## How the recursion coefficients of a gapped chain respond to changes

The recursion method builds, from a starting orbital $|0\rangle$, an orthonormal basis in which the Hamiltonian is tridiagonal:

$$H|n\rangle=b_n|n-1\rangle+a_n|n\rangle+b_{n+1}|n+1\rangle,\qquad b_0=0 .$$

The Green function $g(z)=\langle0|(z-H)^{-1}|0\rangle$ is a continued fraction in these coefficients, and the local density of states is $-\mathrm{Im}\,g(E+i0)/\pi$. If $a_n$ and $b_n$ tended to limits $a$ and $b$, then $H$ would differ from a uniform chain by a compact operator, and by Weyl's theorem its essential spectrum would be the single band $[a-2b,a+2b]$. For two bands separated by a gap, the two sequences therefore cannot both converge.

### Bounds and terminator

Model the $\pi$ electrons of dimerised polyacetylene by a semi-infinite chain with one orthonormal orbital per site, nearest-neighbour hopping, fixed atoms and no electron interaction. Choose the orbital signs to make the hoppings positive, and put the energy zero at the spectral midpoint. Started on the end site, the recursion reproduces the sites themselves:

$$a_n=(-1)^n\Delta,\qquad b_1=b_3=\dots=t+\delta,\qquad b_2=b_4=\dots=t-\delta .$$

Here $t$ is the mean hopping, $\delta$ the dimerisation, with $|\delta|<t$, and $\Delta$ a staggered site energy. Bloch waves with phase $k$ per two-site cell obey $E^2=\Delta^2+b_1^2+b_2^2+2b_1b_2\cos k$. They form two bands of equal width, $G/2\le|E|\le W/2$, with total width and gap

$$W=2\sqrt{\Delta^2+4t^2},\qquad G=2\sqrt{\Delta^2+4\delta^2}. \tag{1}$$

Solving for the larger and smaller hoppings, $b_\pm=t\pm|\delta|$, gives

$$b_\pm=\tfrac14\left(\sqrt{W^2-4\Delta^2}\pm\sqrt{G^2-4\Delta^2}\right),\qquad b_+b_-=\frac{W^2-G^2}{16}. \tag{2}$$

Equation (1) limits $|\Delta|$, the first relation in (2) limits $b_+$ from above, and the product then limits $b_-$ from below:

$$|a_n|\le\frac G2,\qquad \frac{W-G}{4}\le b_n\le\frac{W+G}{4}. \tag{3}$$

For $\Delta=0$ the $b_n$ alternate between the two bounds, with an undamped swing $b_+-b_-=G/2$. The Turchi–Ducastelle–Treglia theorem extends (3) to the limit points of the coefficients of any density that is positive throughout two bands, of equal width or not, and zero elsewhere, with $a_n$ measured from the spectral midpoint.

Removing two sites leaves the same chain. With $u=z-\Delta$ and $v=z+\Delta$, the continued fraction thus closes on itself:

$$g=\cfrac{1}{u-\cfrac{b_1^2}{v-b_2^2\,g}}\quad\Longrightarrow\quad b_2^2u\,g^2-(uv-b_1^2+b_2^2)\,g+v=0 .$$

Its solution is the two-step terminator

$$g(z)=\frac{uv-b_1^2+b_2^2-S}{2b_2^2\,u},\qquad S^2=\left(z^2-\frac{W^2}{4}\right)\left(z^2-\frac{G^2}{4}\right). \tag{4}$$

Take $S$ as the product of the principal square roots of $z-E_j$ over the four band edges $E_j$. Then $g\to1/z$ at large $|z|$, and $S$ is negative in the gap, where two of the four factors are imaginary.

### The question

The reference chain has the assumed parameters $t$ = 2.5 eV, $\delta$ = 0.3 eV and $\Delta=0$, so all numbers below belong to the model. It has $W$ = 10.00 eV and $G$ = 1.20 eV, and its coefficients alternate between 2.80 and 2.20 eV. How does the oscillation respond to each of the following changes, made one at a time?

### Change 1: stronger dimerisation

*Reasoning.* The outer band edges belong to $k=0$, where the two hoppings add, and the inner edges to $k=\pi$, where they subtract. Raising $\delta$ therefore leaves $W$ fixed and raises $G$ by four times the increment. The coefficients stay on the bounds (3) and move apart symmetrically, each by a quarter of the increase in $G$.

*Calculation.* For an assumed $\delta$ = 0.45 eV, equation (1) gives $G$ = 1.80 eV. By (2) the coefficients become 2.95 and 2.05 eV. The swing grows from 0.60 to 0.90 eV about an unchanged mean.

### Change 2: larger mean hopping

*Reasoning.* Raising $t$ alters the sum of the hoppings and leaves their difference fixed. Both bounds rise by the increment in $t$, and the swing is unchanged. The relative amplitude $(b_+-b_-)/(b_++b_-)=G/W$ falls as $1/t$.

*Calculation.* For an assumed $t$ = 2.75 eV, the width is $W$ = 11.00 eV and the coefficients are 3.05 and 2.45 eV. The relative amplitude drops from 0.120 to 0.109.

### Change 3: a staggered site energy

*Reasoning.* The staggered potential couples each band state at $E$ to its partner at $-E$. In second-order perturbation theory each moves outwards by $\Delta^2/(2|E|)$, so $G$ grows by $2\Delta^2/G$ and $W$ by the smaller amount $2\Delta^2/W$. The upper bound on $b_n$ rises and the lower bound falls. The $b_n$ themselves are unchanged and now lie strictly between the bounds, while the $a_n$ begin to oscillate. For an assumed $\Delta$ = 0.3 eV, the predicted increases are 0.150 eV in $G$ and 0.0180 eV in $W$.

*Calculation.* Equation (1) gives increases of 0.142 eV and 0.0180 eV. The bounds on $b_n$ move to 2.169 and 2.840 eV. The $a_n$ alternate as ±0.3 eV, inside the limit $G/2$ = 0.671 eV.

### Change 4: the weak bond at the end

*Reasoning.* Reversing the sign of $\delta$ leaves $W$ and $G$ unchanged and shifts the oscillation by one step. At $E=0$ the eigenvalue equation has a solution that vanishes on odd sites and has $\psi_{2m}=(-b_1/b_2)^m\psi_0$ on even sites. It grows along the reference chain but decays once $b_1<b_2$, so a bound state appears at mid-gap. Its amplitude falls as $e^{-n/\xi}$, with

$$\xi=\frac{2}{\ln(b_+/b_-)}\approx\frac WG$$

to leading order in $G/W$. Its probability falls by $e^{-4/\xi}$ per cell, so to the same order the end site carries the weight $4G/W$ = 0.48, which the bands must lose.

*Calculation.* At $z=0$ with $\Delta=0$, the branch chosen in (4) gives $S=-|b_1^2-b_2^2|$. The residue of $g$ there is

$$w=\frac{b_2^2-b_1^2+|b_2^2-b_1^2|}{2b_2^2}.$$

It vanishes for the reference chain. After the reversal,

$$w=1-\frac{b_-^2}{b_+^2}=\frac{4WG}{(W+G)^2},$$

which is 0.383, below the leading-order estimate by the factor $(1+G/W)^{-2}$. The weight of the bands on the end site falls from 1 to 0.617.

### Change 5: starting in the interior

Start the recursion on one site of the infinite reference chain, with $b_1>b_2$, and call the new off-diagonal coefficients $\beta_n$.

*Reasoning.* The local density is even in $E$, so the diagonal coefficients vanish. The site has two neighbours, so $\beta_1^2=b_1^2+b_2^2$, and $\beta_1$ exceeds the upper bound. The bands are unchanged, so the limit points still obey (3), and by (2) a period-two limit must lie on the bounds. The infinite chain has no mid-gap state, so by Change 4 the odd coefficients should approach the upper bound. The length associated with the gap is $\xi$, so the swing should build up over about $W/G$ = 8.33 levels.

*Calculation.* Put $p=b_1b_2$ and $\theta=\ln(b_1/b_2)=2/\xi$. On the sublattice of the starting site, $H^2$ is a uniform chain with site energy $b_1^2+b_2^2=2p\cosh\theta$ and hopping $p$. Its recursion states are symmetric combinations of sites, coupled by $\sqrt2\,p$ at the first step and by $p$ afterwards. The same matrix results from squaring the tridiagonal form of $H$ and keeping the even levels. Equating elements gives $\beta_1^2=2p\cosh\theta$, $\beta_1\beta_2=\sqrt2\,p$ and, for $m\ge1$,

$$\beta_{2m}^2+\beta_{2m+1}^2=2p\cosh\theta,\qquad \beta_{2m+1}\beta_{2m+2}=p .$$

Substitution verifies the solution

$$\beta_{2m}^2=p\,\frac{\cosh(m-1)\theta}{\cosh m\theta},\qquad \beta_{2m+1}^2=p\,\frac{\cosh(m+1)\theta}{\cosh m\theta}. \tag{5}$$

The first coefficient is $\beta_1$ = 3.561 eV, and later ones follow from (5):

| $m$ | $\beta_{2m}$ (eV) | $\beta_{2m+1}$ (eV) |
|---|---|---|
| 1 | 2.446 | 2.587 |
| 2 | 2.381 | 2.648 |
| 4 | 2.285 | 2.731 |
| 8 | 2.214 | 2.789 |
| 16 | 2.200 | 2.800 |

Subtracting the two expressions in (5) gives

$$\beta_{2m+1}^2-\beta_{2m}^2=(b_1^2-b_2^2)\tanh\frac{2m}{\xi},$$

so the oscillation builds up on the predicted scale, $\xi$ = 8.29 levels. As $m\to\infty$, the even coefficients tend to $b_2=(W-G)/4$ and the odd ones to $b_1=(W+G)/4$. Moving the start into the interior thus adds a transient and leaves the asymptotic swing at $G/2$, and the tail of the continued fraction, taken from an even level, tends to the terminator (4).

Compared with the end-site coefficients, which lie on the bounds (3) at 2.80 and 2.20 eV from the outset, the $\beta_n$ of the interior start reach the full swing only gradually. The plot shows them for $n\ge2$ in the reference chain ($t$ = 2.5 eV, $\delta$ = 0.3 eV, $\Delta=0$), joined by the two branches of (5) with $m$ treated as continuous. The odd coefficients rise towards the upper bound and the even ones fall towards the lower, on the scale $\xi$ = 8.29 levels.

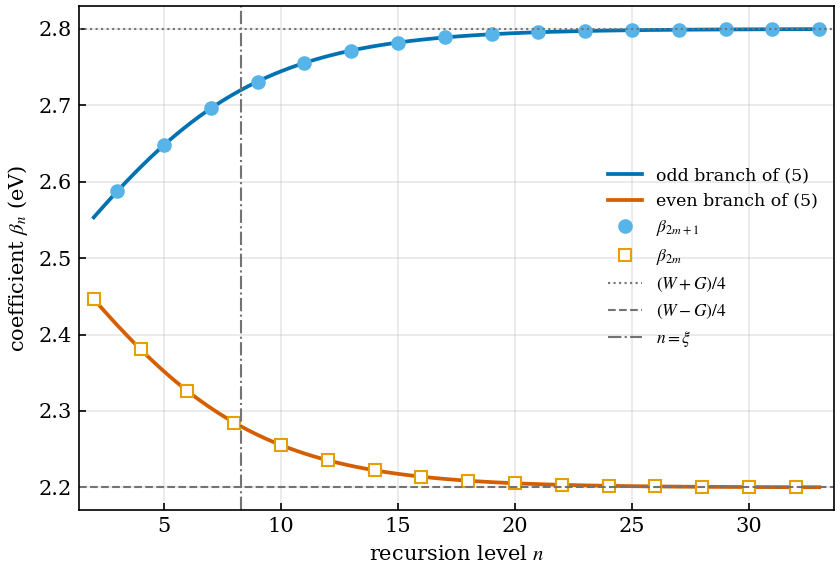

